# Appendix: Slow-variation limit of the density and of the exchange-correlation potential

## A.1 Premises and conventions

Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) are used unless a unit is named. A Fourier component varies as $e^{-i\omega t}$, a dot denotes a time derivative, and a prime on a response function or kernel denotes a frequency derivative. For real functions we write $(g|h)=\int g\,h\,d^3r$. Kernels act as integral operators, and $A\le B$ means $(g|A|g)\le(g|B|g)$ for every $g$. The Coulomb kernel is $w=1/|\mathbf r-\mathbf r'|$.

The derivation rests on four premises.

1. A finite system of $N$ nonrelativistic electrons is bound by a static local potential. Its Hamiltonian $H_0$ is real and spin independent, so the eigenfunctions $\Psi_k$ can be chosen real. We work in one sector of fixed spin projection.
2. In this sector the ground state $\Psi_0$, with density $n_0$, is nondegenerate, and its probability density is nonzero for almost all electron positions. The excitation energies obey $\Omega_k=E_k-E_0\ge\Delta>0$, where $\Delta$ is the gap. Sums over $k$ run over the excited states and include the integral over the continuum.
3. The system starts in $\Psi_0$ and is perturbed by a local, spin-independent potential $\delta v(\mathbf r,t)$. All changes are taken to first order in $\delta v$.
4. A noninteracting Kohn–Sham system with a local potential reproduces $n_0$ and the density change $\delta n$. It satisfies premises 1 and 2 with its own gap $\Delta_s$.

Premise 4 is first needed in Section A.5.

## A.2 Equations of motion for density and current

Define the transition density and the transition flux,

$$
\rho_k(\mathbf r)=N\!\int\!\Psi_0\Psi_k\,d\tau,\qquad
\mathbf u_k(\mathbf r)=\frac N2\!\int\!\left(\Psi_0\nabla\Psi_k-\Psi_k\nabla\Psi_0\right)d\tau . \tag{A1}
$$

Here $d\tau$ covers all spins and the positions of $N-1$ electrons, and $\nabla$ acts on the remaining position $\mathbf r$. Both functions are real by premise 1. The matrix elements of the density and of the particle current are $\langle\Psi_0|\hat n|\Psi_k\rangle=\rho_k$ and $\langle\Psi_0|\hat{\mathbf j}|\Psi_k\rangle=-i\mathbf u_k$, and the real ground state carries no current.

Multiply the Schrödinger equation for $\Psi_k$ by $\Psi_0$, subtract the same expression with the two states exchanged, and integrate over $d\tau$. The potential terms cancel. The kinetic terms of the other electrons become surface terms, which vanish because $\Psi_0$ is bound. What remains is

$$
\nabla\cdot\mathbf u_k=-\Omega_k\rho_k . \tag{A2}
$$

Write the perturbed state as $e^{-iE_0t}\left[(1+c_0)\Psi_0+\sum_kc_k\Psi_k\right]$. Projecting the time-dependent Schrödinger equation on $\Psi_0$ gives $i\dot c_0=(n_0|\delta v)$. Hence $c_0$ is imaginary and represents an overall phase. Projecting on $\Psi_k$ gives

$$
i\dot c_k=\Omega_kc_k+v_k(t),\qquad v_k(t)=(\rho_k|\delta v(t)) . \tag{A3}
$$

Since $v_k$ is real, the substitution $c_k=a_k+ib_k$ splits this equation into $\dot a_k=\Omega_kb_k$ and $\dot b_k=-\Omega_ka_k-v_k$. Eliminating $b_k$ leaves a driven oscillator, whose solution starting from rest is given by Duhamel's formula:

$$
\ddot a_k+\Omega_k^2a_k=-\Omega_kv_k,\qquad
a_k(t)=-\int_{-\infty}^t\sin[\Omega_k(t-t')]\,v_k(t')\,dt' . \tag{A4}
$$

The first-order change of an observable $\hat O$ is $2\,\mathrm{Re}\sum_kc_k\langle\Psi_0|\hat O|\Psi_k\rangle$. The density therefore takes the real part of $c_k$ and the current takes the imaginary part:

$$
\delta n=2\sum_k\rho_k\,a_k,\qquad
\delta\mathbf j=2\sum_k\mathbf u_k\,\frac{\dot a_k}{\Omega_k} . \tag{A5}
$$

By (A2) these satisfy the continuity equation $\partial_t\delta n+\nabla\cdot\delta\mathbf j=0$.

## A.3 The response function below the gap

For a perturbation proportional to $e^{-i(\omega+i\eta)t}$, with $\eta\to0^+$, equation (A4) gives $a_k=\Omega_kv_k/[(\omega+i\eta)^2-\Omega_k^2]$. Inserting this in (A5) and writing $\delta n=\chi(\omega)\,\delta v$ yields

$$
\chi(\mathbf r,\mathbf r';\omega)=\sum_k\frac{2\Omega_k\,\rho_k(\mathbf r)\rho_k(\mathbf r')}{(\omega+i\eta)^2-\Omega_k^2} . \tag{A6}
$$

For $|\omega|<\Delta$ no denominator vanishes, so $\eta$ can be set to zero. In this interval $\chi$ is real, symmetric in $\mathbf r$ and $\mathbf r'$, and even in $\omega$.

Each denominator can be expanded as a geometric series in $\omega^2/\Omega_k^2$. For the operator $A(\omega)=-\chi(\omega)$ this gives

$$
A(\omega)=\sum_{m=0}^\infty\omega^{2m}A_m,\qquad
A_m(\mathbf r,\mathbf r')=2\sum_k\frac{\rho_k(\mathbf r)\rho_k(\mathbf r')}{\Omega_k^{2m+1}} , \tag{A7}
$$

so that $\chi(0)=-A_0$, $\chi'(0)=0$ and $\chi''(0)=-2A_1$.

The form $(g|A_m|g)=2\sum_k(\rho_k|g)^2/\Omega_k^{2m+1}$ is a sum of nonnegative terms, and $\Omega_k\ge\Delta$ in each of them. It follows that

$$
0\le A_m\le\Delta^{-2m}A_0 . \tag{A8}
$$

We consider functions $g$ for which $\|g\|^2\equiv(g|A_0|g)$ is finite. For these, (A8) shows that the series converges throughout $|\omega|<\Delta$. With $x=\omega^2/\Delta^2$, summing (A8) over $m\ge1$ and over $m\ge2$ gives

$$
0\le A(\omega)-A_0\le\frac{x}{1-x}A_0,\qquad
0\le A(\omega)-A_0-\omega^2A_1\le\frac{x^2}{1-x}A_0 . \tag{A9}
$$

## A.4 Slow variation in the time domain

### Density

Let $\delta v$ vanish before some initial time and have five continuous time derivatives. Two integrations by parts in (A4), whose boundary terms at the lower limit vanish, give

$$
a_k=-\frac{v_k}{\Omega_k}+\frac1{\Omega_k^2}\int_{-\infty}^t\sin[\Omega_k(t-t')]\,\ddot v_k(t')\,dt' .
$$

The new integral has the form of the original one, with $\ddot v_k$ in place of $v_k$. Repeating the step and then integrating by parts once more gives

$$
a_k=-\frac{v_k}{\Omega_k}+\frac{\ddot v_k}{\Omega_k^3}+\epsilon_k,\qquad
\epsilon_k=-\frac1{\Omega_k^5}\int_{-\infty}^t\left(1-\cos[\Omega_k(t-t')]\right)v_k^{(5)}(t')\,dt' . \tag{A10}
$$

Insert this in (A5) and identify the sums over $k$ with $A_0$ and $A_1$. The result is

$$
\boxed{\;\delta n(t)=\chi(0)\,\delta v(t)-\tfrac12\chi''(0)\,\partial_t^2\delta v(t)+R(t)\;} \tag{A11}
$$

with $R=2\sum_k\rho_k\epsilon_k$. The coefficients $-v_k/\Omega_k$ are those of static perturbation theory. The first term is therefore the density change of the instantaneous ground state, which we call the adiabatic term. The second is the leading memory term. No term in $\partial_t\delta v$ appears.

To bound the terms, take $\delta v=g(\mathbf r)\,G(t/T)$, so that $1/T$ is the rate of variation, and project the density on a weight $h(\mathbf r)$. The Cauchy–Schwarz inequality and $\Omega_k\ge\Delta$ give

$$
2\sum_k\frac{|(\rho_k|h)(\rho_k|g)|}{\Omega_k^{2m+1}}\le\frac{\|h\|\,\|g\|}{\Delta^{2m}} .
$$

Each time derivative supplies a factor $1/T$, and the factor $1-\cos$ in (A10) lies between 0 and 2. Hence

$$
\left|\tfrac12(h|\chi''(0)|\partial_t^2\delta v)\right|\le\frac{\|h\|\,\|g\|}{(T\Delta)^2}\,\bigl|G^{(2)}(t/T)\bigr|,\qquad
|(h|R)|\le\frac{2\,\|h\|\,\|g\|}{(T\Delta)^4}\int_{-\infty}^{t/T}\bigl|G^{(5)}(s)\bigr|\,ds . \tag{A12}
$$

At fixed pulse shape and fixed $t/T$, the memory term is of second order in the ratio of rate to gap, and the remainder is of fourth order.

This scaling depends on the smoothness premise. For a ramp with a kink, $v_k=\kappa t$ for $t>0$ and zero before, (A4) gives $a_k=-\kappa t/\Omega_k+\kappa\sin(\Omega_kt)/\Omega_k^2$. The kink leaves a free oscillation that is of first order in the rate.

### Current

Inserting the expansion of $a_k$ in the second of equations (A5) gives

$$
\delta\mathbf j(t)=-2\sum_k\frac{\mathbf u_k}{\Omega_k^2}\,\dot v_k(t)+2\sum_k\frac{\mathbf u_k}{\Omega_k^4}\,v_k^{(3)}(t)+\dots \tag{A13}
$$

The current contains odd time derivatives and begins at first order in the rate. By (A2), the divergence of its first term is $-\chi(0)\,\partial_t\delta v$, which is minus the time derivative of the adiabatic density. This term therefore cannot vanish while the adiabatic density changes. The instantaneous ground state is real and carries no current, so the first-order current comes from the imaginary admixture $b_k=\dot a_k/\Omega_k$, which does not enter $\delta n$.

## A.5 The exchange-correlation kernel

By premise 4, the same density change can be written as $\delta n=\chi\,\delta v=\chi_s\,\delta v_s$. Here $\chi_s$ is the Kohn–Sham response function and $\delta v_s=\delta v+w\,\delta n+\delta v_{xc}$. The exchange-correlation (xc) kernel is defined by $\delta v_{xc}=f_{xc}(\omega)\,\delta n$, so that

$$
f_{xc}(\omega)=\chi_s^{-1}(\omega)-\chi^{-1}(\omega)-w=B(\omega)-B_s(\omega)-w , \tag{A14}
$$

where $B=A^{-1}$. Section A.3 applies to the Kohn–Sham system as well. Its quantities carry the subscript $s$, and $x_s=\omega^2/\Delta_s^2$. From here on, $|\omega|<\min(\Delta,\Delta_s)$.

### Existence of the inverse

Suppose that $(g|A_0|g)=0$. Then $(\rho_k|g)=0$ for every excited state, so $\sum_ig(\mathbf r_i)\Psi_0$ is proportional to $\Psi_0$. By premise 2 this forces $g$ to be constant. Since $A(\omega)\ge A_0$, the response is invertible below the gap, provided that potentials differing by a spatial constant are identified.

The inverses need not be bounded. Statements about them refer to quadratic forms on density changes $\nu$ that integrate to zero and have finite $(\nu|B_0|\nu)$ and $(\nu|B_{s0}|\nu)$, where $B_0=A_0^{-1}$ and $B_{s0}=A_{s0}^{-1}$.

### Expansion of the inverse

Introduce $K=B_0^{1/2}[A(\omega)-A_0]B_0^{1/2}$. By (A9) this operator is bounded, with $0\le K\le x/(1-x)$. In terms of it,

$$
B(\omega)=B_0^{1/2}(1+K)^{-1}B_0^{1/2} .
$$

The spectrum of $(1+K)^{-1}$ lies between $1-x$ and 1, and therefore

$$
-x\,B_0\le B(\omega)-B_0\le0 . \tag{A15}
$$

To isolate the term in $\omega^2$, use the identity $(1+K)^{-1}=1-K+K^2(1+K)^{-1}$. Its last term increases with $K$ and so lies between 0 and $x^2/(1-x)$. By (A9), the difference $K-\omega^2B_0^{1/2}A_1B_0^{1/2}$ lies in the same interval. The two enter with opposite signs, which gives

$$
B(\omega)=B_0-\omega^2B_0A_1B_0+S,\qquad
-\frac{x^2}{1-x}B_0\le S\le\frac{x^2}{1-x}B_0 . \tag{A16}
$$

### Result

Apply (A15) to both systems in (A14). The Coulomb kernel does not depend on frequency and drops out of the difference:

$$
-\frac{\omega^2}{\Delta^2}\,B_0\;\le\;f_{xc}(\omega)-f_{xc}(0)\;\le\;\frac{\omega^2}{\Delta_s^2}\,B_{s0} . \tag{A17}
$$

Below both gaps the kernel is thus real and even, and its frequency dependence is bounded by the squared ratios of frequency to gap. Applying (A16) to both systems, with $\chi''(0)=-2A_1$, gives the coefficient:

$$
f_{xc}(\omega)=f_{xc}(0)+\tfrac12\omega^2f_{xc}''(0)+O(\omega^4),
$$

$$
f_{xc}''(0)=\chi^{-1}(0)\,\chi''(0)\,\chi^{-1}(0)-\chi_s^{-1}(0)\,\chi_s''(0)\,\chi_s^{-1}(0) . \tag{A18}
$$

For a density change composed of frequencies below both gaps, $\omega^2$ acts as $-\partial_t^2$ on each component. Up to a spatial constant,

$$
\boxed{\;\delta v_{xc}(t)=f_{xc}(0)\,\delta n(t)-\tfrac12f_{xc}''(0)\,\partial_t^2\delta n(t)+\dots\;} \tag{A19}
$$

At $\omega=0$ both systems remain in the ground states of their perturbed potentials. Hence $f_{xc}(0)$ is the functional derivative of the ground-state xc potential with respect to the density, taken at $n_0$. The first term of (A19) is the adiabatic approximation, in which the ground-state functional is evaluated on the instantaneous density. The xc memory begins at second order in the rate.

An adiabatic xc potential does not make the density adiabatic. The response in this approximation obeys $\chi_{\rm ad}^{-1}(\omega)=\chi_s^{-1}(\omega)-w-f_{xc}(0)$ and retains the frequency dependence of $\chi_s$. Subtracting the corresponding equation for $\chi^{-1}$ gives $\chi-\chi_{\rm ad}=\chi_{\rm ad}\,[f_{xc}(\omega)-f_{xc}(0)]\,\chi$. Comparing powers of $\omega$ then yields

$$
\chi_{\rm ad}(0)=\chi(0),\qquad
\chi''(0)-\chi_{\rm ad}''(0)=\chi(0)\,f_{xc}''(0)\,\chi(0) . \tag{A20}
$$

The second relation is the part of the density memory in (A11) that the adiabatic approximation omits.

## A.6 Illustration: hydrogen in a CO₂ laser field

Take a hydrogen atom with a fixed nucleus and treat the laser in the dipole approximation, as a uniform electric field $F(t)$ along $z$. Then $\delta v=zF(t)$, $\Psi_0=e^{-r}/\sqrt\pi$ and $E_0=-1/2$. The gap to the level with principal quantum number 2 is $\Delta=3/8$.

### Density and current

The sums over states are contained in the functions $\phi_m=\sum_k\Psi_k(\rho_k|z)/\Omega_k^m$. They satisfy $\phi_0=z\Psi_0$ and $(H_0-E_0)\phi_m=\phi_{m-1}$. Being odd in $z$, they are orthogonal to $\Psi_0$, which makes the normalizable solution unique. Put $\phi_m=p_m(r)\,z\Psi_0$. Direct differentiation gives

$$
(H_0-E_0)\,r^qz\Psi_0=\left[(q+1)\,r^{q-1}-\tfrac12q(q+3)\,r^{q-2}\right]z\Psi_0 .
$$

Matching powers of $r$, starting from $p_0=1$, yields

$$
p_1=1+\frac r2,\qquad
p_2=\frac{11}6+\frac{11}{12}r+\frac{r^2}6,\qquad
p_3=\frac{287}{72}+\frac{287}{144}r+\frac{31}{72}r^2+\frac{r^3}{24} .
$$

Equations (A11) and (A13) become

$$
\delta n=-2n_0z\left(p_1F-p_3\ddot F+\dots\right),\qquad
\delta\mathbf j=-n_0\nabla(zp_2)\,\dot F+\dots \tag{A21}
$$

The induced dipole moment is $D=-\int z\,\delta n\,d^3r$. With the moments $\int n_0z^2r^q\,d^3r=(q+4)!/(3\cdot2^{q+3})$, valid for integer $q\ge-4$, it is

$$
D=\alpha_0F-\alpha_1\ddot F+\dots,\qquad
\alpha_0=(z|A_0|z)=\frac92,\qquad
\alpha_1=(z|A_1|z)=\frac{319}{12} . \tag{A22}
$$

The same moments give $\int\delta j_z\,d^3r=-\alpha_0\dot F+\dots$ for the mean electron velocity. This equals $-\dot D$, as continuity requires.

### The xc potential

For one electron the Kohn–Sham system is the physical system, so $\chi_s=\chi$. Equation (A14) gives $f_{xc}=-w$ at every frequency, and $f_{xc}''(0)=0$. The potential $\delta v_{xc}=-w\,\delta n$ cancels the Hartree potential of the instantaneous density. By (A20), the adiabatic approximation then reproduces the whole of $\alpha_1$.

At the nucleus this potential has the gradient $\partial_z\delta v_{xc}=-\int\delta n\,(z/r^3)\,d^3r$. Inserting (A21) gives

$$
\partial_z\delta v_{xc}\big|_{\mathbf r=0}=F-\tfrac92\ddot F+\dots \tag{A23}
$$

Ehrenfest's theorem, $-\ddot D=-F-\langle z/r^3\rangle$, gives the same gradient as $F-\ddot D$, in agreement with (A22).

### Numbers

Let $F=F_0\cos\omega t$, switched on with $\eta\to0^+$ as in Section A.3. The wavelength is 10.6 μm and the cycle-averaged intensity is 10¹⁰ W/cm², related to the amplitude by $I=\tfrac12\varepsilon_0cF_0^2$ in SI units. The photon energy of 0.117 eV lies below the gap of 10.2 eV. The dipole moment is therefore $D=\alpha(\omega)F$, with the real polarizability $\alpha(\omega)=(z|A(\omega)|z)=\alpha_0+\alpha_1\omega^2+\dots$

| Quantity | Expression | Value (atomic units) |
|---|---|---|
| Angular frequency | $\omega$ | 0.00430 |
| Field amplitude | $F_0$ | 5.34 × 10⁻⁴ |
| Ratio of rate to gap | $\omega/\Delta$ | 0.0115 |
| Its square | $x$ | 1.31 × 10⁻⁴ |
| Adiabatic dipole amplitude | $\alpha_0F_0$ | 0.00240 |
| Leading memory term of the dipole | $\alpha_1\omega^2F_0$ | 2.62 × 10⁻⁷ |
| Leading amplitude of the mean velocity | $\omega\alpha_0F_0$ | 1.03 × 10⁻⁵ |

The memory term is in phase with the field and raises the dipole moment by the fraction $\alpha_1\omega^2/\alpha_0$, equal to 1.09 × 10⁻⁴. This is 0.83 times the upper bound $x$ set by (A8). By (A9), all higher terms together add a fraction of at most $x^2/(1-x)$, equal to 1.73 × 10⁻⁸.

The ratio $\omega/\Delta$ is varied in the figure, which shows the relative correction $[\alpha(\omega)-\alpha_0]/\alpha_0$ for hydrogen, evaluated to all orders in $\omega$ in the basis $r^qz\Psi_0$ with $q=0,\dots,4$. As (A9) requires, it lies between the leading memory term and the bound $x/(1-x)$. The leading term is accurate at the marked laser frequency and still gives 77% of the correction at $\omega=\Delta/2$, but it falls increasingly short as the frequency approaches the gap.

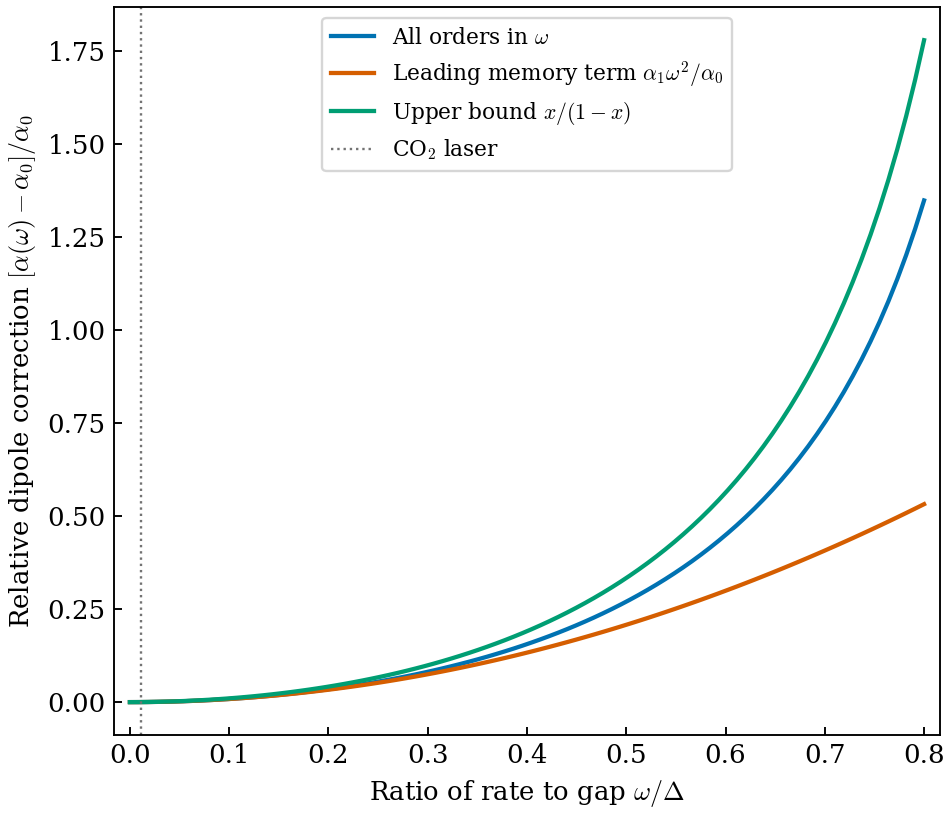

The mean velocity, $\omega\alpha_0F_0\sin\omega t$ at leading order, is a quarter period out of phase with the field and has an amplitude of 22.6 m/s. On the scale $\alpha_0F_0\Delta$ it is $\omega/\Delta$, which is 105 times the relative memory correction to the dipole moment.

By (A23), the amplitude of the xc gradient at the nucleus exceeds $F_0$ by the fraction $\alpha_0\omega^2$ at leading order, equal to 8.31 × 10⁻⁵. Since $f_{xc}$ is independent of frequency for this atom, that second-order correction comes entirely from the memory of the density.